\section*{Minimum seed thickness from ohmic drop inside a via}

\subsection*{Statement}

A blind cylindrical via has depth $L$ and diameter $d$. A conducting seed of resistivity $\rho$ and thickness $h$ covers its wall and floor. During electroplating, a current density of magnitude $i$, the same at every point of wall and floor, enters the seed from the electrolyte. The seed is contacted at the mouth. The potential of the seed at the edge of the floor then exceeds that at the mouth by
\begin{equation}
V_{\mathrm e}=\frac{\rho i L}{h}\left(\frac{L}{2}+\frac{d}{4}\right),
\label{eq:edge}
\end{equation}
and the potential at the centre of the floor exceeds that at the mouth by
\begin{equation}
V_{\mathrm c}=\frac{\rho i}{h}\left(\frac{L^2}{2}+\frac{Ld}{4}+\frac{d^2}{16}\right).
\label{eq:centre}
\end{equation}
Let $V_{\mathrm m}$ be the largest allowed potential difference. If it applies between the mouth and the edge of the floor, the seed must satisfy
\begin{equation}
h\ge h_{\mathrm e}=\frac{\rho i L}{V_{\mathrm m}}\left(\frac{L}{2}+\frac{d}{4}\right).
\label{eq:hedge}
\end{equation}
If it applies to the whole seed inside the via, including the centre of the floor, the condition is
\begin{equation}
h\ge h_{\mathrm c}=\frac{\rho i}{V_{\mathrm m}}\left(\frac{L^2}{2}+\frac{Ld}{4}+\frac{d^2}{16}\right).
\label{eq:hcentre}
\end{equation}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The state is steady, and the plated metal has not yet added to the conductance of the seed.
\item The seed is a thin sheet. Its potential $\phi$ is uniform through the thickness, and the conducting cross-section of the wall is taken as $\pi d h$. The diameter $d$ and the depth $L$ refer to the surface being plated.
\item The resistivity and the thickness are uniform, and Ohm's law holds.
\item The liner behind the seed is insulating, so no current leaves the seed through its back.
\item The rim of the mouth is at one potential. The drop between this rim and the contact at the wafer edge is not part of $V_{\mathrm e}$ or $V_{\mathrm c}$.
\item The current density $i>0$ is prescribed. It denotes conventional current per unit area, directed from the electrolyte into the seed.
\end{enumerate}

The coordinate $z$ runs down the wall from the mouth, $z=0$, to the floor, $z=L$. The coordinate $r$ is the distance from the axis on the floor. The sheet current density $\mathbf K$ is the current per unit width of the sheet.

\subsection*{Proof}

\paragraph{Sheet equations.}
A sheet of thickness $h$ and resistivity $\rho$ carries
\begin{equation}
\mathbf K=-\frac{h}{\rho}\,\nabla_{\!s}\phi ,
\label{eq:ohm}
\end{equation}
where $\nabla_{\!s}$ is the gradient along the surface. In a steady state, the current that leaves a patch of the sheet through its boundary equals the current that enters the patch from the electrolyte. Dividing by the area of the patch and letting it shrink gives
\begin{equation}
\nabla_{\!s}\cdot\mathbf K=i .
\label{eq:balance}
\end{equation}

\paragraph{Symmetry.}
These equations have one solution for a given potential at the mouth. To see this, let $w$ be the difference between two solutions. It satisfies $\nabla_{\!s}^2w=0$ on wall and floor and vanishes at the mouth. At the edge of the floor $w$ is continuous, and the current that leaves one sheet enters the other. Multiplying $\nabla_{\!s}^2w=0$ by $w$ and integrating by parts over both sheets therefore leaves no boundary term:
\begin{equation}
\int |\nabla_{\!s}w|^2\,dS=0 .
\end{equation}
Thus $w$ is constant, and its value at the mouth makes it zero. Rotating a solution about the axis gives another solution with the same data, so the solution is unchanged by rotation. Hence $\phi$ depends on $z$ alone on the wall and on $r$ alone on the floor.

\paragraph{Current on the floor.}
A disc of radius $r$ on the floor collects the current $i\pi r^2$. This current leaves through the circumference $2\pi r$, so the outward sheet current density is
\begin{equation}
K_r(r)=\frac{i\pi r^2}{2\pi r}=\frac{ir}{2}.
\label{eq:kr}
\end{equation}
At the edge, $r=d/2$, it equals $id/4$. The whole floor current $i\pi d^2/4$ passes there into the wall.

\paragraph{Current on the wall.}
The current that crosses the wall at depth $z$ towards the mouth is the sum of what the wall below $z$ and the floor have collected:
\begin{equation}
I(z)=i\left[\pi d(L-z)+\frac{\pi d^2}{4}\right].
\label{eq:current}
\end{equation}
It flows against the direction of increasing $z$. Division by the circumference $\pi d$ gives
\begin{equation}
K_z(z)=-i\left(L-z+\frac d4\right).
\label{eq:kz}
\end{equation}
Differentiation returns $dK_z/dz=i$, as (\ref{eq:balance}) requires. At $z=L$ the magnitude is $id/4$, which matches the current arriving from the floor.

\paragraph{Potential on the wall.}
Inserting (\ref{eq:kz}) into Ohm's law (\ref{eq:ohm}) gives
\begin{equation}
\frac{d\phi}{dz}=-\frac{\rho}{h}K_z
=\frac{\rho i}{h}\left(L-z+\frac d4\right).
\label{eq:slope}
\end{equation}
The slope is positive, so the potential rises with depth. Integration from the mouth to depth $z$ yields
\begin{equation}
\phi(z)-\phi(0)=\frac{\rho i}{h}
\left[\left(L+\frac d4\right)z-\frac{z^2}{2}\right].
\label{eq:profile}
\end{equation}
At $z=L$ the bracket becomes $L^2+Ld/4-L^2/2=L(L/2+d/4)$. This proves (\ref{eq:edge}).

\paragraph{Potential on the floor.}
From (\ref{eq:ohm}) and (\ref{eq:kr}),
\begin{equation}
\frac{d\phi}{dr}=-\frac{\rho i r}{2h}.
\end{equation}
The potential therefore rises from the edge towards the centre, by
\begin{equation}
\phi_{\mathrm{centre}}-\phi_{\mathrm{edge}}
=\int_0^{d/2}\frac{\rho i r}{2h}\,dr
=\frac{\rho i d^2}{16h}.
\label{eq:floor}
\end{equation}
Adding this to $V_{\mathrm e}$ proves (\ref{eq:centre}). Since $\phi$ rises along the whole path from mouth to centre, $V_{\mathrm c}$ is the largest potential difference between any two points of the seed inside the via.

\paragraph{Minimum thickness.}
Both drops are positive constants divided by $h$. Multiplying $V_{\mathrm e}\le V_{\mathrm m}$ by the positive ratio $h/V_{\mathrm m}$ gives (\ref{eq:hedge}), and the same operation on $V_{\mathrm c}\le V_{\mathrm m}$ gives (\ref{eq:hcentre}). Each step can be reversed, so the conditions are necessary and sufficient under the premises. $\square$

\subsection*{Consequences}

\paragraph{Sheet resistance.}
Thickness and resistivity enter through the sheet resistance $R_{\mathrm s}=\rho/h$. The condition for the whole seed is equivalent to
\begin{equation}
R_{\mathrm s}\le R_{\mathrm{max}}
=\frac{V_{\mathrm m}}{i\left(L^2/2+Ld/4+d^2/16\right)}.
\label{eq:rs}
\end{equation}
This form remains valid when the resistivity depends on the thickness of the film, because the proof uses the value of $\rho/h$ for the film that is present.

\paragraph{Greatest depth for a given seed.}
If $h$ is fixed and the limit applies at the edge of the floor, the greatest depth follows from
\begin{equation}
\frac{L^2}{2}+\frac{Ld}{4}=b,\qquad b=\frac{hV_{\mathrm m}}{\rho i}.
\end{equation}
The positive root of this quadratic equation is
\begin{equation}
L_{\mathrm{max}}=-\frac d4+\sqrt{\frac{d^2}{16}+2b}.
\end{equation}

\paragraph{Finite thickness of the wall seed.}
The seed lies outside the plated surface, so its true cross-section is the annulus between the radii $d/2$ and $d/2+h$:
\begin{equation}
\pi\left(\frac d2+h\right)^2-\frac{\pi d^2}{4}=\pi h(d+h).
\end{equation}
If the axial current is spread evenly over this annulus, the slope in (\ref{eq:slope}) is divided by $1+h/d$, and so is the drop $V_{\mathrm e}$. The thin-sheet formula then overestimates the drop along the wall. The condition at the edge becomes $h(1+h/d)\ge h_{\mathrm e}$, or
\begin{equation}
h\ge\frac d2\left(\sqrt{1+\frac{4h_{\mathrm e}}{d}}-1\right).
\end{equation}
The right-hand side is smaller than $h_{\mathrm e}$, because $h(1+h/d)>h$ for every positive $h$. A thickness chosen from (\ref{eq:hedge}) is therefore on the safe side in this respect.

\paragraph{Seed that thins with depth.}
The sheet currents (\ref{eq:kr}) and (\ref{eq:kz}) follow from the collected current and do not contain the thickness. They remain valid when the thickness varies with $z$. Let the wall seed thin linearly from $h_0$ at the mouth to $(1-k)h_0$ at the floor, with $0<k<1$, and let the floor have the latter thickness. With $u=z/L$, the drop to the centre of the floor is
\begin{equation}
V_{\mathrm c}=\frac{\rho i}{h_0}\left[L^2A(k)+\frac{Ld}{4}B(k)+\frac{d^2}{16(1-k)}\right],
\label{eq:taper}
\end{equation}
where
\begin{equation}
A(k)=\int_0^1\frac{1-u}{1-ku}\,du,\qquad
B(k)=\int_0^1\frac{du}{1-ku}.
\end{equation}
The decomposition
\begin{equation}
\frac{1-u}{1-ku}=\frac1k+\left(1-\frac1k\right)\frac1{1-ku}
\end{equation}
reduces the first integral to the second, with the result
\begin{equation}
A(k)=\frac1k+\frac{(1-k)\ln(1-k)}{k^2},\qquad
B(k)=-\frac{\ln(1-k)}{k}.
\end{equation}
For a uniform seed the integrals are $1/2$ and $1$, which recovers (\ref{eq:centre}). Since $1-u\le 1-ku$, the value of $A$ stays below $1$: the drop caused by current collected on the wall less than doubles at fixed $h_0$. The factor $B$ grows without bound as $k\to1$, because the current from the floor must cross the thinnest part of the wall. The required mouth thickness is obtained by setting $V_{\mathrm c}=V_{\mathrm m}$ in (\ref{eq:taper}) and solving for $h_0$.

The curve for current from the floor climbs ever more steeply as $k$ approaches 1, while the curve for current collected on the wall stays below 2. Plotted are the two contributions to the wall drop, each divided by its value for a uniform seed of thickness $h_0$, with $h_0$, $\rho$, $i$, $L$ and $d$ held fixed.

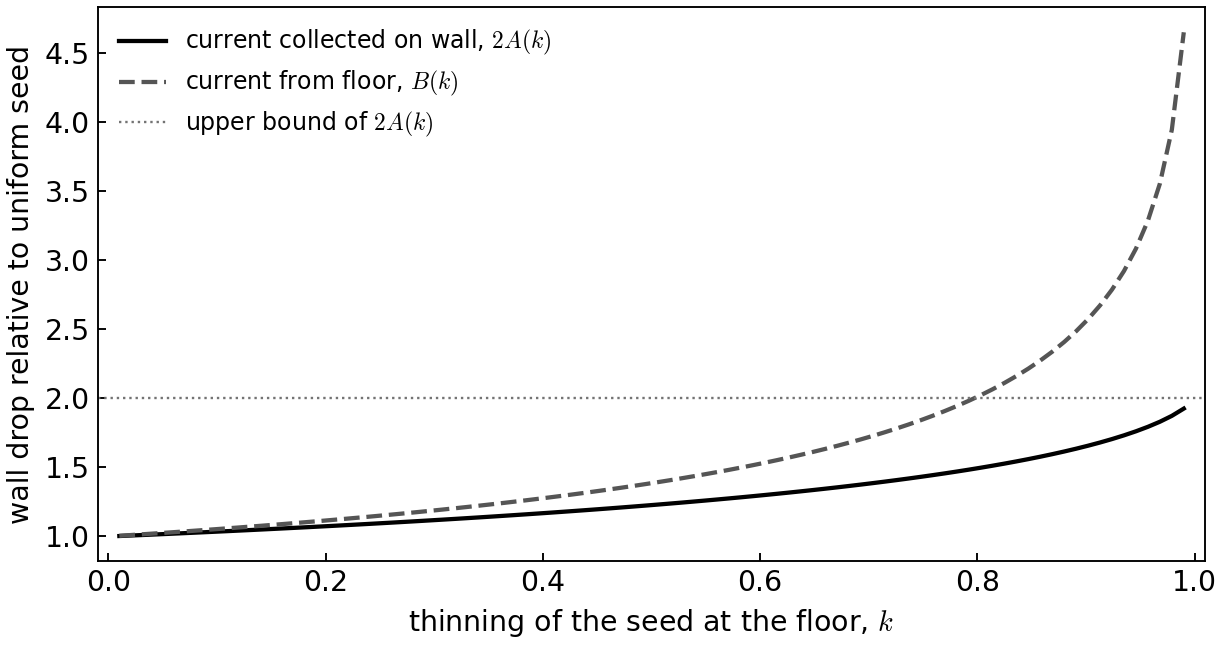

\subsection*{Numerical illustration}

A ruthenium seed is represented by a uniform model sheet with an assumed resistivity of 200 n$\Omega$\,m. The via has a diameter of 2 $\mu$m and a depth of 40 $\mu$m, and the plating current density is 2 mA/cm$^2$. The allowed drop over the whole seed inside the via is set at 1 mV.

The geometric factor in (\ref{eq:hcentre}) is
\begin{equation}
G=\frac{L^2}{2}+\frac{Ld}{4}+\frac{d^2}{16},
\end{equation}
with the value 820 $\mu$m$^2$. Its three terms represent, in order, the wall drop caused by current collected on the wall, the wall drop caused by current from the floor, and the radial drop on the floor. Their shares are 97.5 \%, 2.44 \% and 0.0305 \%.

The largest permitted sheet resistance, from (\ref{eq:rs}), is 61.0 k$\Omega$ per square. This value does not depend on the assumed resistivity. With that resistivity, the minimum thickness is
\begin{equation}
h_{\mathrm c}=\frac{\rho iG}{V_{\mathrm m}},
\end{equation}
which gives 0.00328 nm. This is less than the Bohr radius, 0.0529 nm, so the number is a threshold of the continuum formula and not the thickness of a film made of atoms.

For comparison, a model seed with an assumed thickness of 10 nm and the same resistivity has a drop $V_{\mathrm c}$ of 3.28 × 10⁻⁴ mV. Its thickness exceeds the threshold by a factor of 3050. In this model, the ohmic drop inside the via therefore permits a seed of that thickness.